# The Lindblad generator as a matrix

**Conventions.** The Hilbert space has finite dimension $d$ and a fixed orthonormal basis $|0\rangle,\dots,|d-1\rangle$. The transpose $A^T$ and the complex conjugate $A^*$ refer to this basis, and $A^\dagger=(A^*)^T$. The Hermitian operator $H$ is the Hamiltonian divided by $\hbar$. The jump operators $L_k$ have the dimension of the square root of a rate. With $H$ and $L_k$ independent of time, the density matrix obeys the Lindblad equation

$$\dot\rho=-i[H,\rho]+\sum_k\Big(L_k\rho L_k^\dagger-\tfrac12L_k^\dagger L_k\rho-\tfrac12\rho L_k^\dagger L_k\Big).\tag{1}$$

The right side is linear in the $d^2$ elements of $\rho$. The aim is its $d^2\times d^2$ matrix $\mathcal L$, the Liouvillian.

## Problem 1. Column stacking

Define $\operatorname{vec}\rho$ by writing the columns of $\rho$ one below the other, and the Kronecker product $X\otimes Y$ as the block matrix with blocks $X_{nn'}Y$. With indices counted from zero,

$$(\operatorname{vec}\rho)_{m+dn}=\rho_{mn},\qquad (X\otimes Y)_{m+dn,\;m'+dn'}=X_{nn'}Y_{mm'}.$$

Find the matrix of the map $\rho\mapsto A\rho B$ for arbitrary $d\times d$ matrices $A$ and $B$.

**Solution.** Write out the product and collect the coefficient of $\rho_{m'n'}$:

$$(A\rho B)_{mn}=\sum_{m',n'}A_{mm'}\,\rho_{m'n'}\,B_{n'n}=\sum_{m',n'}(B^T)_{nn'}A_{mm'}\,\rho_{m'n'}.$$

The coefficient is the element of $B^T\otimes A$ in row $m+dn$ and column $m'+dn'$. Hence

$$\operatorname{vec}(A\rho B)=(B^T\otimes A)\operatorname{vec}\rho.\tag{2}$$

Multiplication from the left by $A$ becomes $\mathbb 1\otimes A$. Multiplication from the right by $B$ becomes $B^T\otimes\mathbb 1$, with a transpose and no complex conjugation. The first Kronecker factor acts on the column index of $\rho$, the second on its row index.

## Problem 2. Scalar product and Hermitian conjugation

(a) Express $\operatorname{Tr}(A^\dagger B)$, the trace of $\rho$ and an expectation value through stacked vectors.

(b) Express $\operatorname{vec}(\rho^\dagger)$ through $\operatorname{vec}\rho$.

**Solution.** (a) Both sides of

$$\operatorname{Tr}(A^\dagger B)=(\operatorname{vec}A)^\dagger\operatorname{vec}B\tag{3}$$

equal $\sum_{m,n}A_{mn}^*B_{mn}$. The Hilbert–Schmidt product of operators is thus the ordinary scalar product on $\mathbb C^{d^2}$. Put $\mathbf e=\operatorname{vec}\mathbb 1$. This vector has ones at the positions $m(d+1)$ of the populations and zeros elsewhere, so $\mathbf e^\dagger\mathbf e=d$. For a Hermitian observable $A$,

$$\operatorname{Tr}\rho=\mathbf e^\dagger\operatorname{vec}\rho,\qquad\langle A\rangle=(\operatorname{vec}A)^\dagger\operatorname{vec}\rho.$$

(b) Let $\Pi$ be the permutation matrix that exchanges the positions $m+dn$ and $n+dm$. Then $\Pi^2$ is the identity and $\Pi\operatorname{vec}\rho=\operatorname{vec}(\rho^T)$. Exchanging the two indices in the definition of the Kronecker product exchanges its factors. Therefore

$$\operatorname{vec}(\rho^\dagger)=\Pi(\operatorname{vec}\rho)^*,\qquad\Pi(X\otimes Y)\Pi=Y\otimes X.\tag{4}$$

## Problem 3. The generator

Bring (1) to the form $\frac{d}{dt}\operatorname{vec}\rho=\mathcal L\operatorname{vec}\rho$ and solve it formally.

**Solution.** Apply (2) term by term, using $(L_k^\dagger)^T=L_k^*$.

| Term in (1) | Matrix acting on $\operatorname{vec}\rho$ |
|---|---|
| $H\rho$ | $\mathbb 1\otimes H$ |
| $\rho H$ | $H^T\otimes\mathbb 1$ |
| $L_k\rho L_k^\dagger$ | $L_k^*\otimes L_k$ |
| $L_k^\dagger L_k\rho$ | $\mathbb 1\otimes L_k^\dagger L_k$ |
| $\rho L_k^\dagger L_k$ | $(L_k^\dagger L_k)^T\otimes\mathbb 1$ |

Adding the terms with their coefficients gives

$$\boxed{\mathcal L=-i\big(\mathbb 1\otimes H-H^T\otimes\mathbb 1\big)+\sum_k\Big[L_k^*\otimes L_k-\tfrac12\,\mathbb 1\otimes L_k^\dagger L_k-\tfrac12\,(L_k^\dagger L_k)^T\otimes\mathbb 1\Big]}\tag{5}$$

For a Hermitian matrix the transpose equals the complex conjugate. With $K=H-\frac i2\sum_kL_k^\dagger L_k$, equation (5) therefore shortens to

$$\mathcal L=-i\,\mathbb 1\otimes K+i\,K^*\otimes\mathbb 1+\sum_kL_k^*\otimes L_k.\tag{6}$$

Since $\mathcal L$ is constant, $\operatorname{vec}\rho(t)=e^{\mathcal Lt}\operatorname{vec}\rho(0)$. An eigenvector with eigenvalue $\lambda$ evolves with the factor $e^{\lambda t}$. Its decay rate is $-\operatorname{Re}\lambda$ and its angular frequency is $|\operatorname{Im}\lambda|$.

## Problem 4. Structure of the matrix

(a) Find the action of $\mathcal L^\dagger$ and state trace preservation as a matrix equation.

(b) Show that the spectrum is symmetric about the real axis.

(c) Find the sum of all eigenvalues.

**Solution.** (a) Use $(X\otimes Y)^\dagger=X^\dagger\otimes Y^\dagger$ in (5) and read (2) backwards:

$$\mathcal L^\dagger\operatorname{vec}A=\operatorname{vec}\Big(i[H,A]+\sum_k\big(L_k^\dagger AL_k-\tfrac12L_k^\dagger L_kA-\tfrac12AL_k^\dagger L_k\big)\Big).$$

By (3), this is the generator for observables in the Heisenberg picture. For $A=\mathbb 1$ the commutator vanishes and the three terms of each $k$ cancel. Taking the adjoint gives

$$(\operatorname{vec}\mathbb 1)^\dagger\mathcal L=0.\tag{7}$$

Hence $\frac{d}{dt}\operatorname{Tr}\rho=\mathbf e^\dagger\mathcal L\operatorname{vec}\rho=0$. In components, the $d$ rows of $\mathcal L$ that belong to populations add up to zero, so $\mathcal L$ is singular. If $\mathcal L\mathbf x=\lambda\mathbf x$, then (7) gives $\lambda\,\mathbf e^\dagger\mathbf x=0$. Every eigenvector with $\lambda\ne0$ is thus a traceless matrix.

(b) Conjugate (6) and exchange the Kronecker factors by (4). The first two terms turn into each other and each jump term turns into itself:

$$\Pi\mathcal L^*\Pi=\mathcal L.\tag{8}$$

From $\mathcal L\mathbf x=\lambda\mathbf x$ follows $\mathcal L\,\Pi\mathbf x^*=\lambda^*\,\Pi\mathbf x^*$. If a matrix $X$ is an eigenmode with eigenvalue $\lambda$, then $X^\dagger$ is one with eigenvalue $\lambda^*$. Equation (8) also converts conventions: stacking rows produces the vector $\Pi\operatorname{vec}\rho$, whose generator is $\Pi\mathcal L\Pi=\mathcal L^*$.

(c) Use $\operatorname{Tr}(X\otimes Y)=\operatorname{Tr}X\operatorname{Tr}Y$. The two Hamiltonian terms cancel. Counting eigenvalues with their algebraic multiplicity,

$$\sum_j\lambda_j=\operatorname{Tr}\mathcal L=\sum_k\Big(|\operatorname{Tr}L_k|^2-d\operatorname{Tr}L_k^\dagger L_k\Big).\tag{9}$$

The sum of the decay rates is independent of $H$.

## Problem 5. The stationary state

(a) Show that no eigenvalue has a positive real part and that a stationary density matrix exists.

(b) Obtain it from one inhomogeneous linear system when the kernel of $\mathcal L$ is one-dimensional.

**Solution.** (a) By the theorem of Gorini, Kossakowski, Sudarshan and Lindblad, the evolution (1) takes density matrices to density matrices for $t\ge0$. These form a compact convex set and span the space of all $d\times d$ matrices. So $e^{\mathcal Lt}$ is bounded for $t\ge0$, which excludes $\operatorname{Re}\lambda>0$.

The time average $\bar\rho_t=t^{-1}\int_0^t\rho(t')\,dt'$ is a density matrix, and

$$\mathcal L\operatorname{vec}\bar\rho_t=\frac{\operatorname{vec}\rho(t)-\operatorname{vec}\rho(0)}{t}\to0\qquad(t\to\infty).$$

By compactness the averages have a limit point $\rho_{\rm ss}$. It is a density matrix with $\mathcal L\operatorname{vec}\rho_{\rm ss}=0$.

(b) Choose any rate $\kappa>0$ and define

$$\mathcal M=\mathcal L+\frac\kappa d\,\mathbf e\,\mathbf e^\dagger.$$

Equation (7) gives $\mathbf e^\dagger\mathcal M=\kappa\,\mathbf e^\dagger$. If $\mathcal M\mathbf x=0$, then $\mathbf e^\dagger\mathbf x=0$ and hence $\mathcal L\mathbf x=0$. In a one-dimensional kernel $\mathbf x$ is a multiple of $\operatorname{vec}\rho_{\rm ss}$, and its zero trace forces $\mathbf x=0$. So $\mathcal M$ is invertible. Since $\mathcal M\operatorname{vec}\rho_{\rm ss}=(\kappa/d)\,\mathbf e$,

$$\operatorname{vec}\rho_{\rm ss}=\frac\kappa d\,\mathcal M^{-1}\mathbf e.\tag{10}$$

Conversely, a kernel of dimension two or more contains a nonzero traceless vector, which $\mathcal M$ annihilates. Invertibility of $\mathcal M$ therefore proves that the stationary state is unique.

## Problem 6. Reading off the entries

Find the entries of (5) for a general $H$, a set of transitions $\sqrt q\,|\beta\rangle\langle\alpha|$ with $\alpha\ne\beta$, and one dephasing operator $\sum_m\ell_m|m\rangle\langle m|$ with real $\ell_m$. Label rows and columns of $\mathcal L$ by the elements of $\rho$.

**Solution.** The three kinds of term contribute as follows.

- *Hamiltonian.* Row $\rho_{mn}$ receives $-iH_{mm'}$ in column $\rho_{m'n}$ and $+iH_{n'n}$ in column $\rho_{mn'}$.
- *Transition.* The product $L^*\otimes L$ has the single entry $q$, in row $\rho_{\beta\beta}$ and column $\rho_{\alpha\alpha}$. Since $L^\dagger L=q|\alpha\rangle\langle\alpha|$, the other two terms add $-\frac q2(\delta_{m\alpha}+\delta_{n\alpha})$ to the diagonal at $\rho_{mn}$.
- *Dephasing.* All three terms are diagonal. At $\rho_{mn}$ they add up to $\ell_m\ell_n-\frac12\ell_m^2-\frac12\ell_n^2=-\frac12(\ell_m-\ell_n)^2$.

Let $R_m$ be the sum of the transition rates out of state $m$. The diagonal entry at $\rho_{mn}$ is then

$$-i(H_{mm}-H_{nn})-\tfrac12(R_m+R_n)-\tfrac12(\ell_m-\ell_n)^2.\tag{11}$$

## Problem 7. A driven spin 1

Model the ground state of an NV centre in diamond as a spin 1. Label the basis by the eigenvalue $m$ of $S_z$, in the order $(+,0,-)$. The spin matrices are dimensionless, with $\langle+|S_x+iS_y|0\rangle=\langle0|S_x+iS_y|-\rangle=\sqrt2$. Assume a zero-field splitting $D$, an axial Zeeman frequency $\omega_B$ and a circularly polarised microwave field of angular frequency $\omega$ and strength $\Omega$:

$$H_{\rm lab}=DS_z^2+\omega_BS_z+\frac\Omega{\sqrt2}\big(S_y\cos\omega t-S_x\sin\omega t\big).$$

Assume nine jump operators, with positive rates:

- pumping into $m=0$: the two operators $\sqrt\Gamma\,|0\rangle\langle\pm|$;
- relaxation: the six operators $\sqrt\gamma\,|m\rangle\langle n|$ with $m\ne n$;
- dephasing: $\sqrt{2\gamma_\varphi}\,S_z$.

Remove the time dependence, write out $\mathcal L$, and check (7) and (9).

**Solution.** Put $U=e^{-i\omega tS_z}$ and $\rho=U^\dagger\rho_{\rm lab}U$. The populations are the same in both frames. Since $US_yU^\dagger=S_y\cos\omega t-S_x\sin\omega t$, the new Hamiltonian is constant:

$$H=U^\dagger H_{\rm lab}U-\omega S_z=\begin{pmatrix}\Delta&-ia&0\\ ia&0&-ib\\0&ib&\Delta'\end{pmatrix}.$$

Here $\Delta=D+\omega_B-\omega$ is the detuning of the transition $0\leftrightarrow+$, and $\Delta'=2D-\Delta$. The couplings are $a=b=\Omega/2$; they carry separate names for use in Problem 8.

The transformation leaves $S_z$ unchanged and multiplies $|m\rangle\langle n|$ by $e^{i(m-n)\omega t}$. This phase cancels in $L^*\otimes L$ and in $L^\dagger L$. So (5) applies with the original jump operators, and no term has been dropped.

In (11), $R_\pm=\Gamma+2\gamma$, $R_0=2\gamma$ and $\ell_m=\sqrt{2\gamma_\varphi}\,m$. Define

$$\Gamma_1=\Gamma+3\gamma,\qquad\Gamma_2=\tfrac12\Gamma+2\gamma+\gamma_\varphi,\qquad\Gamma_3=\Gamma+2\gamma+4\gamma_\varphi.$$

The damping rate is $\Gamma_2$ for $\rho_{\pm0}$ and $\Gamma_3$ for $\rho_{+-}$. Abbreviate $g=\Gamma+2\gamma$, $p=\Gamma+\gamma$ and

$$z_1=\Gamma_2+i\Delta,\qquad z_2=\Gamma_2+i\Delta',\qquad z_3=\Gamma_3+i(\Delta-\Delta').$$

For the stacked vector $(\rho_{++},\rho_{0+},\rho_{-+},\rho_{+0},\rho_{00},\rho_{-0},\rho_{+-},\rho_{0-},\rho_{--})^T$, the rules of Problem 6 give

$$\mathcal L=\begin{pmatrix}
-g&-a&0&-a&\gamma&0&0&0&\gamma\\
a&-z_1^*&-b&0&-a&0&0&0&0\\
0&b&-z_3^*&0&0&-a&0&0&0\\
a&0&0&-z_1&-a&0&-b&0&0\\
p&a&0&a&-2\gamma&-b&0&-b&p\\
0&0&a&0&b&-z_2&0&0&-b\\
0&0&0&b&0&0&-z_3&-a&0\\
0&0&0&0&b&0&a&-z_2^*&-b\\
\gamma&0&0&0&\gamma&b&0&b&-g
\end{pmatrix}.\tag{12}$$

The first, fifth and ninth rows add up to zero, as (7) requires. The diagonal adds up to

$$-2\Gamma_1-4\Gamma_2-2\Gamma_3=-3(2\Gamma+6\gamma+4\gamma_\varphi).$$

This agrees with (9), because all nine jump operators are traceless and $\sum_k\operatorname{Tr}L_k^\dagger L_k=2\Gamma+6\gamma+4\gamma_\varphi$.

The transpose in (5) matters here, since $H-H^T=\sqrt2\,\Omega S_y$. Writing $H\otimes\mathbb 1$ in place of $H^T\otimes\mathbb 1$ would give $\frac{d}{dt}\operatorname{Tr}\rho=-i\sqrt2\,\Omega\operatorname{Tr}(S_y\rho)$, in violation of (7).

## Problem 8. Line shape in closed form

Define a reduced model by setting $b=0$ in (12) and keeping $a=\Omega/2$. Find the stationary population of $m=0$ as a function of $\Delta$.

**Solution.** The matrix splits into one block of size five and two of size two. For the pair $(\rho_{-+},\rho_{-0})$ the terms in $a$ cancel in

$$\frac{d}{dt}\big(|\rho_{-+}|^2+|\rho_{-0}|^2\big)=-2\Gamma_3|\rho_{-+}|^2-2\Gamma_2|\rho_{-0}|^2.$$

This pair decays to zero, and so does the pair $(\rho_{+-},\rho_{0-})$.

In the remaining block write $P_m=\rho_{mm}$ and introduce

$$\tau=P_++P_0+P_-,\qquad w=P_0-P_+,\qquad u=\rho_{+0}+\rho_{0+}.$$

The rows of (12) give $\dot\tau=0$ and

$$\begin{aligned}\dot P_-&=\gamma\tau-\Gamma_1P_-,&\dot w&=\Gamma\tau-\Gamma_1w+\Omega u,\\ \dot\rho_{+0}&=-z_1\rho_{+0}-\tfrac12\Omega w,&\dot\rho_{0+}&=-z_1^*\rho_{0+}-\tfrac12\Omega w.\end{aligned}\tag{13}$$

Set $\tau=1$ and all derivatives to zero. Then $P_-=\gamma/\Gamma_1$ and $\rho_{+0}=-\Omega w/(2z_1)$, so that $u=-\Omega\Gamma_2w/(\Gamma_2^2+\Delta^2)$. The equation for $w$ yields

$$w=\frac\Gamma{\Gamma_1}\,\frac{1+\Delta^2/\Gamma_2^2}{1+s+\Delta^2/\Gamma_2^2},\qquad s=\frac{\Omega^2}{\Gamma_1\Gamma_2}.$$

Finally $P_0=\frac12(1-P_-+w)$, that is,

$$P_0=\frac{\Gamma+\gamma}{\Gamma_1}-\frac\Gamma{2\Gamma_1}\,\frac{s}{1+s+\Delta^2/\Gamma_2^2}.\tag{14}$$

The first term is the population without drive. The second is a Lorentzian dip, whose depth $C$ and full width at half depth $\Delta_{\rm FW}$ are

$$C=\frac\Gamma{2\Gamma_1}\,\frac s{1+s},\qquad\Delta_{\rm FW}=2\Gamma_2\sqrt{1+s}.\tag{15}$$

For $s\to\infty$ the depth saturates at $\Gamma/(2\Gamma_1)$, while the width grows in proportion to $\Omega$.

## Problem 9. Spectrum and Rabi oscillation

Take the reduced model at $\Delta=0$, with $\Omega>\frac12|\Gamma_1-\Gamma_2|$. Find the eigenvalues of the block of size five. Then find $P_0(t)$ when the drive is switched on at $t=0$ in the undriven stationary state.

**Solution.** Use the variables $\tau$, $P_-$, $\rho_{+0}-\rho_{0+}$, $w$ and $u$, in which (13) is block triangular. The first three give the eigenvalues $0$, $-\Gamma_1$ and $-\Gamma_2$. The last two obey

$$\frac{d}{dt}\begin{pmatrix}w\\u\end{pmatrix}=\begin{pmatrix}-\Gamma_1&\Omega\\-\Omega&-\Gamma_2\end{pmatrix}\begin{pmatrix}w\\u\end{pmatrix}+\begin{pmatrix}\Gamma\tau\\0\end{pmatrix}.$$

The characteristic equation $(\lambda+\Gamma_1)(\lambda+\Gamma_2)+\Omega^2=0$ has the roots

$$\lambda_\pm=-\mu\pm i\nu,\qquad\mu=\tfrac12(\Gamma_1+\Gamma_2),\qquad\nu=\sqrt{\Omega^2-\tfrac14(\Gamma_1-\Gamma_2)^2}.\tag{16}$$

They form a conjugate pair, as (8) requires.

Initially $w=\Gamma/\Gamma_1$ and $u=0$, so $\dot w(0)=0$. The population $P_-$ stays at $\gamma/\Gamma_1$. Hence $P_0$ starts from its undriven value with zero slope and approaches (14) through the two modes (16). These conditions fix

$$P_0(t)=\frac{\Gamma+\gamma}{\Gamma_1}-C\Big[1-e^{-\mu t}\Big(\cos\nu t+\frac\mu\nu\sin\nu t\Big)\Big].\tag{17}$$

The derivative is proportional to $-e^{-\mu t}\sin\nu t$. The first minimum lies at $t_1=\pi/\nu$, where $P_0$ is below its initial value by $C(1+e^{-\pi\mu/\nu})$.

## Problem 10. The NV model in numbers

Take the following assumed parameters; all results below belong to this model.

| Parameter | Assumed value |
|---|---|
| $D/2\pi$ | 3 GHz |
| $\Omega/2\pi$ | 1 MHz |
| $\Gamma$ | 1 μs⁻¹ |
| $\gamma$ | 0.01 μs⁻¹ |
| $\gamma_\varphi$ | 2 μs⁻¹ |

Evaluate the line shape and the first Rabi minimum of the reduced model. Compare them with the results of the full matrix (12), in which $b=\Omega/2$.

**Solution.** The Zeeman frequency enters (12) through $\Delta$ and needs no separate value. The rates are $\Gamma_1$ = 1.03 μs⁻¹, $\Gamma_2$ = 2.52 μs⁻¹ and $\Gamma_3$ = 9.02 μs⁻¹. By (9), the nine decay rates add up to 30.2 μs⁻¹ at any drive strength and detuning.

*Line shape.* The saturation parameter is $s$ = 15.2. Without drive, $P_0$ = 0.981. Equation (15) gives a dip of depth $C$ = 0.455 and width $\Delta_{\rm FW}/2\pi$ = 3.23 MHz.

For the full model, build $\mathcal M$ from (12) and solve (10). The matrix $\mathcal M$ is invertible at each detuning in the table, so each stationary state is unique. The fifth component of the solution is $P_0$ and the fourth is $\rho_{+0}$.

| $\Delta/2\pi$ (MHz) | $P_0$, full matrix | $P_0$, equation (14) | $\lvert\rho_{+0}\rvert$, full matrix |
|---|---|---|---|
| 0 | 0.52509 | 0.52509 | 0.075 |
| 1 | 0.65136 | 0.65136 | 0.145 |
| 2 | 0.80084 | 0.80084 | 0.150 |
| 5 | 0.93756 | 0.93756 | 0.088 |

The largest difference between the two population columns, before rounding, is 7.6 × 10⁻⁶. It is the effect of the coupling $b$ to the level $m=-1$, which is detuned by $\Delta'=2D-\Delta$.

The plot below shows the line shape (14), which is even in $\Delta$, for $\Delta\ge0$ and $\Omega/2\pi$ = 0.25, 1 and 3 MHz, with $\Gamma$, $\gamma$ and $\gamma_\varphi$ held at their assumed values. The points are the full-matrix populations from the table and lie on the curve for 1 MHz. At this drive the depth is already close to its limit $\Gamma/(2\Gamma_1)$ = 0.485, so a stronger drive mainly broadens the dip.

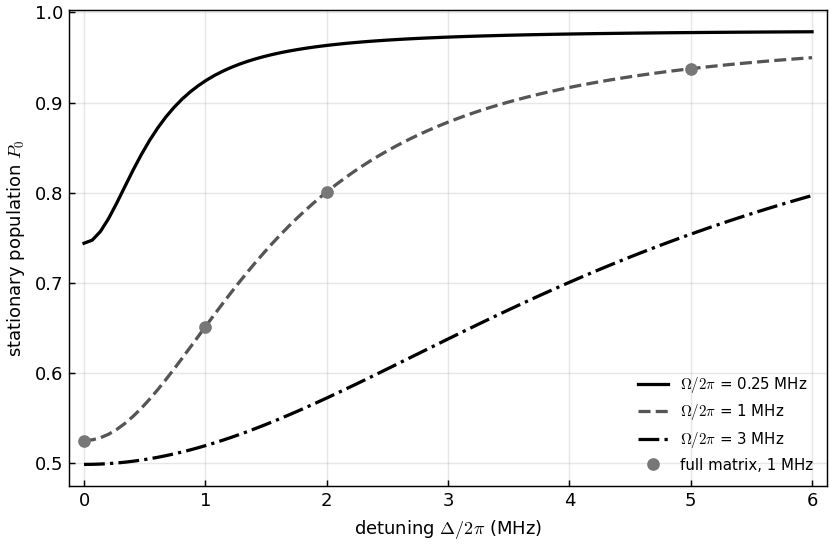

*Transient.* At $\Delta=0$ the condition of Problem 9 is met. Equation (16) gives $\mu$ = 1.77 μs⁻¹ and $\nu/2\pi$ = 0.993 MHz. The first minimum falls at $t_1$ = 504 ns, where (17) gives $P_0$ = 0.3388. Applying the full $9\times9$ propagator $e^{\mathcal Lt_1}$ to the stacked undriven state gives $P_0$ = 0.3388. According to (17), the population then oscillates about its stationary value 0.525 with an envelope that decays in the time $1/\mu$ = 563 ns.